A magnetic domain wall in a thin film bends towards places of low anisotropy, while its line tension keeps it straight. We sought films in which a 100 nm wall segment stays nearly straight, taking as the criterion a Larkin length $L_c$ of at least 100 nm. With one end of the wall held, $L_c$ is the length at which the free end's rms displacement reaches the pinning range $\xi$, the distance over which the random pinning energy changes appreciably. Films on or below the yellow curve in Figure 1 qualify.

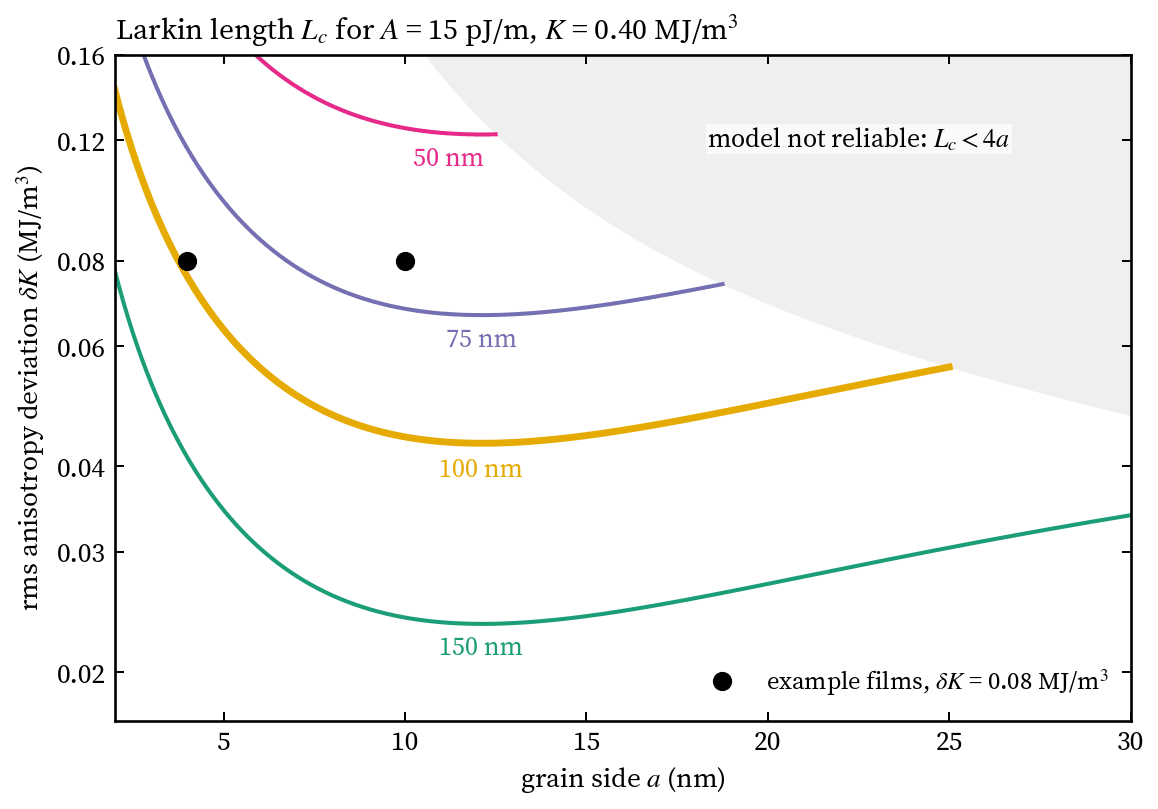

**Figure 1.** Curves of constant $L_c$ for square columnar grains of side $a$, whose anisotropy varies by an rms amount $\delta K$ about the mean $K$; $A$ is the exchange stiffness. Calculated from a zero-temperature linear-response model without chiral exchange. Black dots: two example films. Grey: $L_c<4a$, where the model is unreliable.

The right-hand example film can be improved in two ways. Moving straight down to the yellow curve takes $\delta K$ from 0.08 to about 0.044 MJ/m³, a cut of some 45%. Moving left to the other dot almost reaches the target with no change in $\delta K$. Finer grains help because the wall averages over more of them across its width.

If the process gives $\delta K=0.05$ MJ/m³, a horizontal line at that height meets the yellow curve twice, and grain sizes between the crossings fail. For a straight wall, choose grains smaller than the left crossing. Beyond the right crossing $L_c$ again exceeds 100 nm, but for a different reason: in coarse grains the random force levels off while $\xi$ keeps growing, so the wall is allowed a larger displacement before $L_c$ is reached. At fixed $\delta K$ and segment length, it actually bends more than in fine grains. At room temperature, thermal motion shifts the curves, so they guide the choice of grain size but do not set exact tolerances.